Dear colleague,

When an electron density, admissible in the sense defined below, is spread out at fixed height until it holds $N$ electrons on average, its grand-canonical internal energy, less the Hartree term, equals the local density approximation up to an error of order $N^{11/12}$ at most. The error per electron therefore vanishes at least as fast as $N^{-1/12}$. I will derive this from the inequality of Lewin, Lieb and Seiringer, which I take as a premise together with their existence theorem for the uniform gas. The derivation gives the prefactor, shows that no choice of the free parameter in the inequality lowers the exponent, and ends with numbers for a Gaussian cloud of $10^3$ to $10^9$ electrons.

## Conventions and premises

**Electrons and units.** The electrons are nonrelativistic spin-1/2 fermions of mass $m^*$ in three-dimensional space, without a magnetic field. They repel each other by the Coulomb law in a uniform medium of relative permittivity $\kappa$. I measure lengths and energies in the units

$$a^*=\kappa\,\frac{m_e}{m^*}\,a_0,\qquad E^*=\frac{m^*}{m_e}\,\frac{E_h}{\kappa^2},$$

where $m_e$ is the electron mass, $a_0$ the Bohr radius and $E_h$ the hartree. Both $\hbar^2/(m^*a^{*2})$ and the repulsion of two electrons a distance $a^*$ apart then equal $E^*$. The Hamiltonian of $k$ electrons, without external potential, becomes

$$H_k=-\frac12\sum_{i=1}^k\nabla_i^2+\sum_{1\le i<j\le k}\frac1{|x_i-x_j|},\qquad H_0=0.$$

Densities are pure numbers in these units, which gives a meaning to a sum such as $\rho+\rho^2$. Integrals without limits extend over all space.

**The functional.** A grand-canonical state $\Gamma$ is a sequence of nonnegative operators $\Gamma_0,\Gamma_1,\dots$, with $\Gamma_k$ acting on the antisymmetric wave functions of $k$ electrons and $\sum_k\operatorname{tr}\Gamma_k=1$. The trace of $\Gamma_k$ is the probability of finding $k$ electrons. The density $\rho_\Gamma$ is the sum of the spin-summed densities of the $\Gamma_k$, so its integral is the mean electron number $\sum_k k\operatorname{tr}\Gamma_k$, which need not be an integer. The grand-canonical functional is the infimum of kinetic plus interaction energy at prescribed density, and the Hartree energy is the classical self-repulsion of that density:

$$F[\rho]=\inf_{\rho_\Gamma=\rho}\ \sum_{k\ge0}\operatorname{tr}(H_k\Gamma_k),\qquad J[\rho]=\frac12\iint\frac{\rho(x)\rho(y)}{|x-y|}\,d^3x\,d^3y.\tag{1}$$

I call a density $\rho\ge0$ *admissible* if the four integrals of $\rho$, $\rho^2$, $|\nabla\sqrt\rho|^2$ and $|\nabla\sqrt\rho|^4$ are finite.

**Premise 1: the uniform gas.** Let $1_L$ be the function that equals one in a cube of side $L$ and zero outside. Let $\chi$ be a fixed radial function of unit integral that is the square of a smooth function of compact support. The convolution $n\,1_L*\chi$ is a plateau of height $n$ with rounded edges. The existence theorem states that

$$e_{\rm UEG}(n)=\lim_{L\to\infty}\frac{F[n\,1_L*\chi]-J[n\,1_L*\chi]}{L^3}$$

exists and is independent of $\chi$. This energy per volume includes the kinetic energy as well as exchange and correlation. It is continuous in $n\ge0$, and there is a constant $c$ such that

$$|e_{\rm UEG}(n)|\le c\,(n^{4/3}+n^{5/3}).\tag{2}$$

The local density approximation to $F-J$ is defined as

$$\mathcal E[\rho]=\int e_{\rm UEG}(\rho(x))\,d^3x.$$

This integral converges for an admissible density. To see it, write

$$n+n^2-n^{4/3}-n^{5/3}=n\,(1-n^{1/3})(1-n^{2/3})\ge0,$$

where the sign follows because the two brackets change sign together at $n=1$. By (2), the integrand of $\mathcal E$ is then bounded in magnitude by the integrable function $c(\rho+\rho^2)$.

**Premise 2: the Lewin–Lieb–Seiringer inequality.** There is a constant $C>0$ such that, for every admissible $\rho$ and every $\varepsilon>0$,

$$\begin{aligned}\big|F[\rho]-J[\rho]-\mathcal E[\rho]\big|\le{}&\varepsilon\int(\rho+\rho^2)+\frac{C(1+\varepsilon)}{\varepsilon}\int|\nabla\sqrt\rho|^2\\&+\frac{C}{\varepsilon^{15}}\int|\nabla\sqrt\rho|^4.\end{aligned}\tag{3}$$

The constant depends neither on $\rho$ nor on $\varepsilon$. Since the left side does not contain $\varepsilon$, we may choose a different $\varepsilon$ for each density.

**Premise 3: the family of densities.** Fix an admissible profile $\rho$ with $\int\rho=1$, and for real $N\ge1$ define

$$\rho_N(x)=\rho\big(x/N^{1/3}\big).$$

The profile enters the right side of (3) through three numbers,

$$A=\int(\rho+\rho^2),\qquad B=\int|\nabla\sqrt\rho|^2,\qquad D=\int|\nabla\sqrt\rho|^4.\tag{4}$$

All three are finite by admissibility, and $A>1$ by normalisation. The other two are positive as well: if either vanished, $\sqrt\rho$ would be constant throughout space, and a constant cannot have $\int\rho=1$.

## Step 1: how each term scales

Substitute $x=N^{1/3}x'$, so that $d^3x=N\,d^3x'$ and $\rho_N(x)=\rho(x')$. For any function $f$ for which the integral exists,

$$\int f(\rho_N(x))\,d^3x=N\int f(\rho(x'))\,d^3x'.\tag{5}$$

With $f(n)=n$ this shows that $\rho_N$ holds $N$ electrons on average. With $f(n)=n+n^2$ it gives $NA$ for the first integral in (3), and with $f=e_{\rm UEG}$ it gives $\mathcal E[\rho_N]=N\mathcal E[\rho]$. This last relation needs no formula for $e_{\rm UEG}$, because the dilation leaves the values of the density unchanged and multiplies the volume occupied by each value by $N$.

By the chain rule, each derivative brings a factor $N^{-1/3}$:

$$\nabla\sqrt{\rho_N}\,(x)=N^{-1/3}\,(\nabla\sqrt\rho)(x').$$

Raising the magnitude to the power $p$ and integrating gives the factor $N^{1-p/3}$. For $p=2$ and $p=4$,

$$\int|\nabla\sqrt{\rho_N}|^2=B\,N^{1/3},\qquad\int|\nabla\sqrt{\rho_N}|^4=D\,N^{-1/3}.\tag{6}$$

Equations (5) and (6) show that every $\rho_N$ is admissible, so Premise 2 applies to it. In the Hartree energy the two volume elements give $N^2$ and the Coulomb kernel gives $N^{-1/3}$, whence

$$J[\rho_N]=N^{5/3}J[\rho].$$

The error of the local density approximation along the family is therefore

$$\Delta_N=F[\rho_N]-N^{5/3}J[\rho]-N\mathcal E[\rho].$$

Inserting (5) and (6) into (3), we obtain for every $\varepsilon>0$

$$|\Delta_N|\le R_N(\varepsilon)=AN\varepsilon+CBN^{1/3}\Big(1+\frac1\varepsilon\Big)+\frac{CD\,N^{-1/3}}{\varepsilon^{15}}.\tag{7}$$

What remains is to minimise this explicit function of one variable.

## Step 2: the limit exists

Divide (7) by $N$ and keep $\varepsilon$ fixed. The terms containing $B$ and $D$ now carry the factors $N^{-2/3}$ and $N^{-4/3}$, so they tend to zero as $N$ grows. Thus

$$\limsup_{N\to\infty}\frac{|\Delta_N|}{N}\le A\varepsilon.$$

The left side is independent of $\varepsilon$, and the inequality holds for arbitrarily small positive $\varepsilon$. The left side is consequently zero, which is the local density limit:

$$\lim_{N\to\infty}\frac{F[\rho_N]-J[\rho_N]}{N}=\int e_{\rm UEG}(\rho(x))\,d^3x.\tag{8}$$

Here we let $N$ grow first and $\varepsilon$ shrink afterwards. To obtain a rate we must let the two move together.

## Step 3: the exponent

Try $\varepsilon=N^{-s}$ with $s>0$. The four terms of (7) are then constants times powers of $N$, with the exponents

$$1-s,\qquad\frac13,\qquad\frac13+s,\qquad15s-\frac13.$$

The largest exponent fixes the order of the sum. The first decreases with $s$ and the last increases, and they meet where $16s=4/3$, that is, at $s=1/12$. Their common value there is $11/12$, while the other two are $1/3$ and $5/12$. For smaller $s$ the first exponent exceeds $11/12$, and for larger $s$ the last one does. Among power laws, $s=1/12$ is thus the best choice.

The fourth-power gradient integral decides this outcome, although by (6) it tends to zero. If you balanced the first term against the third instead, you would choose $s=1/3$ and find both of order $N^{2/3}$. The factor $\varepsilon^{-15}$ would then raise the last term to order $N^{14/3}$.

## Step 4: the minimum over all choices

To find the prefactor, and to include choices of $\varepsilon$ that are not power laws, begin with the two terms that compete in Step 3. The derivative of their sum is $AN-15\,CD\,N^{-1/3}\varepsilon^{-16}$, and it vanishes at

$$\varepsilon_N=\gamma\,N^{-1/12},\qquad\gamma=\Big(\frac{15\,CD}{A}\Big)^{1/16}.\tag{9}$$

Now write an arbitrary positive $\varepsilon$ as $\varepsilon=t\,\varepsilon_N$ with $t>0$. The first term of (7) becomes $A\gamma N^{11/12}\,t$. Because $CD=A\gamma^{16}/15$, the last becomes $A\gamma N^{11/12}\,t^{-15}/15$. The term in $1/\varepsilon$ becomes $(CB/\gamma)N^{5/12}/t$. Collecting them, with nothing dropped, gives

$$R_N(t\,\varepsilon_N)=CBN^{1/3}+A\gamma N^{11/12}\,g(t),\tag{10}$$

where

$$g(t)=t+\frac{1}{15\,t^{15}}+\frac{\eta}{t},\qquad\eta=\frac{CB}{A\gamma^2}\,N^{-1/2}.\tag{11}$$

The position of the minimum in $t$ thus depends on the profile, on $C$ and on $N$ through the single positive number $\eta$. The derivatives of $g$ are

$$g'(t)=1-t^{-16}-\eta\,t^{-2},\qquad g''(t)=16\,t^{-17}+2\eta\,t^{-3}.$$

The second derivative is positive, so $g$ is strictly convex. Moreover $g$ tends to infinity both as $t\to0$ and as $t\to\infty$. It therefore has a unique minimiser $t_*$, the positive root of

$$1-t_*^{-16}-\eta\,t_*^{-2}=0.\tag{12}$$

We can enclose this root without solving for it. Since $g'(1)=-\eta<0$ and $g'$ is increasing, $t_*>1$. Multiplying (12) by $t_*^2$ gives $t_*^2=\eta+t_*^{-14}$, and the last term is less than one. Hence

$$1<t_*<\sqrt{1+\eta}.$$

The minimum value can be enclosed too. From above, it is at most $g(1)=16/15+\eta$. From below, the first two terms of $g$ form a convex function whose derivative $1-t^{-16}$ vanishes at $t=1$, so their sum is at least $16/15$ for every $t$. The third term satisfies

$$\frac{\eta}{t_*}>\frac{\eta}{\sqrt{1+\eta}}\ge\eta\Big(1-\frac\eta2\Big),$$

because the convex function $(1+\eta)^{-1/2}$ lies above its tangent at $\eta=0$. Together these give

$$\frac{16}{15}+\eta-\frac{\eta^2}{2}\le g(t_*)\le\frac{16}{15}+\eta.\tag{13}$$

## Step 5: the error bound and its rate

Let $R_N^{\min}=R_N(t_*\varepsilon_N)$ be the smallest bound that (7) supplies. Inserting the upper half of (13) into (10) yields, for every $N\ge1$,

$$|\Delta_N|\le R_N^{\min}\le U_N=K\,N^{11/12}+\frac{CB}{\gamma}\,N^{5/12}+CB\,N^{1/3},\tag{14}$$

with the leading coefficient

$$K=\frac{16}{15}\,A\gamma=\frac{16}{15}\,A^{15/16}\,(15\,CD)^{1/16}.\tag{15}$$

The closed expression $U_N$ is the value of (7) at $\varepsilon=\varepsilon_N$. For $N\ge1$, neither $N^{5/12}$ nor $N^{1/3}$ exceeds $N^{11/12}$. Thus $|\Delta_N|\le K'N^{11/12}$, where $K'=K+CB/\gamma+CB$ is independent of $N$. This is the result:

$$\boxed{F[\rho_N]=N^{5/3}J[\rho]+N\int e_{\rm UEG}(\rho(x))\,d^3x+O\big(N^{11/12}\big)}\tag{16}$$

It holds for the grand-canonical functional (1), with Coulomb repulsion in three dimensions, and for any fixed admissible profile of unit integral.

The lower half of (13) tells us what is lost by using $\varepsilon_N$ in place of the true minimiser. The loss is at most $A\gamma N^{11/12}\eta^2/2$, or, with $\eta$ from (11),

$$0\le U_N-R_N^{\min}\le\frac{C^2B^2}{2A\gamma^3}\,N^{-1/12}.\tag{17}$$

It tends to zero even before division by $N$. Furthermore, $g(t_*)>16/15$ and $CBN^{1/3}>0$, so (10) gives $R_N^{\min}>KN^{11/12}$. Dividing this and (14) by the leading term, we find

$$1<\frac{R_N^{\min}}{KN^{11/12}}\le1+\frac{15}{16}\,\eta+\frac{CB}{K}\,N^{-7/12}.\tag{18}$$

The right side tends to one. No choice of $\varepsilon$, however it depends on $N$, can therefore extract from (3) a smaller exponent than $11/12$ or a smaller leading coefficient than $K$. This statement concerns the bound: (18) places no lower limit on the actual error $|\Delta_N|$.

## What follows from the rate

**Size needed for a given accuracy.** The bound per electron has the leading term $KN^{-1/12}$. The linear size of the cloud grows as $N^{1/3}$, so this term falls as the inverse fourth root of the size. Halving it takes a cloud 16 times as wide, with $2^{12}$ times as many electrons. For (7) to guarantee an error per electron of at most $\delta$, the left half of (18) requires

$$N>(K/\delta)^{12}.\tag{19}$$

Conversely, any $N\ge1$ with $N\ge(K'/\delta)^{12}$ is sufficient.

**Dependence on the constant.** By (9) and (15), both $\gamma$ and $K$ are proportional to $C^{1/16}$. The three terms of $U_N$ accordingly scale as $C^{1/16}$, $C^{15/16}$ and $C$. At large $N$, where the first term dominates, multiplying $C$ by a factor multiplies the optimised bound by the sixteenth root of that factor.

**Uniqueness of the local energy density.** Suppose another continuous function $f$, bounded in magnitude by a constant times $n+n^2$, also reproduces $F[\rho_N]-J[\rho_N]$ with a vanishing error per electron for every admissible profile of unit integral. By (5) and (8), $\int f(\rho)=\int e_{\rm UEG}(\rho)$ for all these profiles. Fix $n>0$ and take a ball of volume $1/n$. Round the edge of its indicator function over a shrinking layer, adjusting the radius so that the resulting smooth functions $\varphi_j$, with values between zero and one, satisfy $\int\varphi_j^2=1/n$. The profiles $n\varphi_j^2$ are admissible and normalised, are supported in one bounded region, and tend almost everywhere to $n$ inside the ball and to zero outside. Both $f$ and $e_{\rm UEG}$ vanish at zero density, so dominated convergence gives $f(n)/n=e_{\rm UEG}(n)/n$. Thus $f=e_{\rm UEG}$: within this class, the limit (8) singles out the energy density of the uniform gas.

**Gradient terms remain undetermined.** Add $\lambda\int|\nabla\sqrt\rho|^2$, with any fixed real $\lambda$, to the local approximation. By (6) this changes $\Delta_N$ by $-\lambda BN^{1/3}$, which fits within the remainder of (16). The estimate (16) therefore holds equally for every $\lambda$ and cannot select one.

**Fixed electron number.** For integer $N$, restrict the infimum in (1) to states with $\operatorname{tr}\Gamma_N=1$. Restricting an infimum cannot lower it. The functional at fixed electron number is consequently at least $N^{5/3}J[\rho]+N\mathcal E[\rho]-U_N$, so the lower of the two estimates contained in (14) carries over to it.

## The Gaussian profile

Take

$$\rho(x)=\frac{e^{-r^2/\sigma^2}}{\pi^{3/2}\sigma^3},\qquad r=|x|.$$

The dilated density $\rho_N$ has the same central value and falls to $1/e$ of it at the radius $\sigma N^{1/3}$. The integrals in (4) follow from the Gaussian moments

$$\int r^{2l}e^{-r^2/w^2}\,d^3x=\pi^{3/2}w^{2l+3}\times\Big\{1,\ \frac32,\ \frac{15}{4}\Big\}\quad\text{for }l=0,1,2.$$

The case $l=0$, $w=\sigma$ confirms the normalisation. The square $\rho^2$ is a Gaussian with $w=\sigma/\sqrt2$, and the same case gives $\int\rho^2=(2\pi)^{-3/2}\sigma^{-3}$. Differentiating the square root of the profile gives

$$\nabla\sqrt\rho=-\frac{x}{\sigma^2}\sqrt\rho,\qquad|\nabla\sqrt\rho|^2=\frac{r^2}{\sigma^4}\,\rho,\qquad|\nabla\sqrt\rho|^4=\frac{r^4}{\sigma^8}\,\rho^2.$$

Using $l=1$, $w=\sigma$ for $B$ and $l=2$, $w=\sigma/\sqrt2$ for $D$, we obtain

$$A=1+\frac1{(2\pi)^{3/2}\sigma^3},\qquad B=\frac3{2\sigma^2},\qquad D=\frac{15}{16\,(2\pi)^{3/2}\sigma^7}.\tag{20}$$

All three are finite, so the Gaussian is admissible. For the Hartree energy, regard $x$ and $y$ in (1) as independent random points drawn from $\rho$. Each Cartesian component has variance $\sigma^2/2$, so the difference $x-y$ is Gaussian with variance $\sigma^2$ per component. With $u=|x-y|$,

$$J[\rho]=\frac12\int_0^\infty\frac{e^{-u^2/(2\sigma^2)}}{(2\pi\sigma^2)^{3/2}}\,\frac{4\pi u^2}{u}\,du=\frac1{\sqrt{2\pi}\,\sigma}.$$

## Numerical illustration

Let the cloud consist of conduction electrons in a model semiconductor with one isotropic parabolic band, an assumed mass ratio $m^*/m_e$ = 0.1 and an assumed permittivity $\kappa$ = 10. The units are then $a^*$ = 5.29 nm and $E^*$ = 27.2 meV. With an assumed width $\sigma$ = 1 in units of $a^*$, the central density is 1.21 × 10¹⁸ cm⁻³ for every $N$. Equation (20) gives $A$ = 1.06, $B$ = 1.50 and $D$ = 0.0595.

Premise 2 asserts that $C$ exists and supplies no value, so I use an assumed $C$ = 1. The figures below are this model's values of the right side of (7), and they bound the error on condition that (3) holds with the assumed constant. Equations (9) and (15) give $\gamma$ = 0.989 and $K$ = 1.12. For each $N$ I compute $\eta$ from (11), solve (12) for $t_*$ and evaluate (10).

| $N$ | Radius $\sigma N^{1/3}$ (nm) | $\eta$ | Best $\varepsilon$ | $KN^{-1/12}$ (meV) | $R_N^{\min}/N$ (meV) |
|---|---|---|---|---|---|
| $10^3$ | 52.9 | 0.0456 | 0.558 | 17.2 | 18.3 |
| $10^5$ | 246 | 0.00456 | 0.379 | 11.7 | 11.8 |
| $10^7$ | 1140 | 4.56 × 10⁻⁴ | 0.258 | 7.97 | 7.97 |
| $10^9$ | 5290 | 4.56 × 10⁻⁵ | 0.176 | 5.43 | 5.43 |

The optimised bound exceeds its leading term by 6.6 % at $N=10^3$ and by 0.0050 % at $N=10^9$, in accord with (18). At $N=10^3$ the closed expression $U_N$ lies 1.1 meV above $R_N^{\min}$ for the whole cloud, within the 17 meV allowed by (17). Between the last two rows, the slope of $\ln R_N^{\min}$ against $\ln N$ is 0.9166, to be compared with $11/12$ = 0.9167.

Replacing the constant by a second assumed value, $C$ = 100, multiplies the optimised bound by 5.98 at $N=10^3$ and by 1.34 at $N=10^9$. The sixteenth-root law gives 1.33 for the limit of this factor.

Two curves that start far apart settle from above onto parallel straight lines of slope $-1/12$, separated only by the factor 1.33. The curves are the optimised bound per electron, $R_N^{\min}/N$, plotted against $N$ on logarithmic axes for the Gaussian with $\sigma$ = 1 and the assumed constants $C$ = 1 and $C$ = 100; the lines are their leading terms $KN^{-1/12}$. The larger constant delays the approach to the power law but leaves its exponent unchanged.

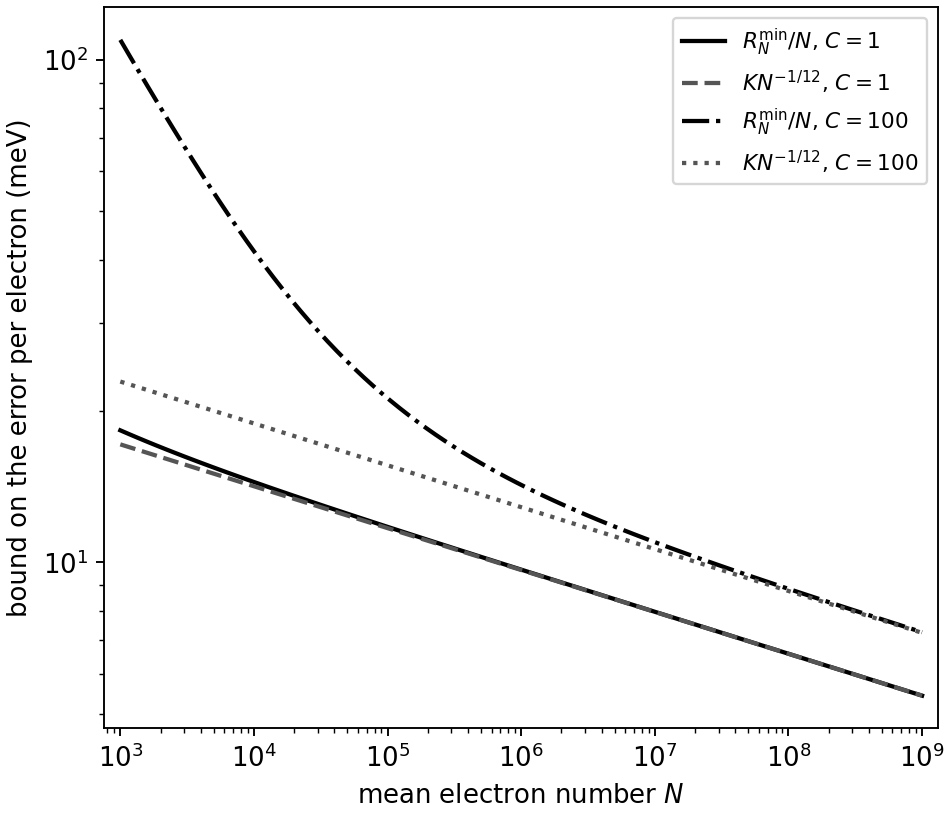

Returning to $C$ = 1, the bound as a fraction of the Hartree energy falls from 0.017 in the first row to 5.0 × 10⁻⁷ in the last, with a leading term proportional to $N^{-3/4}$. The bound per electron falls by a factor of 3.37 over the same six decades. By (19), a guarantee of 1 meV per electron would require more than 6.6 × 10¹⁷ electrons. At $N=10^9$, the model's guarantee is that the local density approximation reproduces $F-J$ to within 5.43 meV per electron.

With best regards,

Your colleague in theory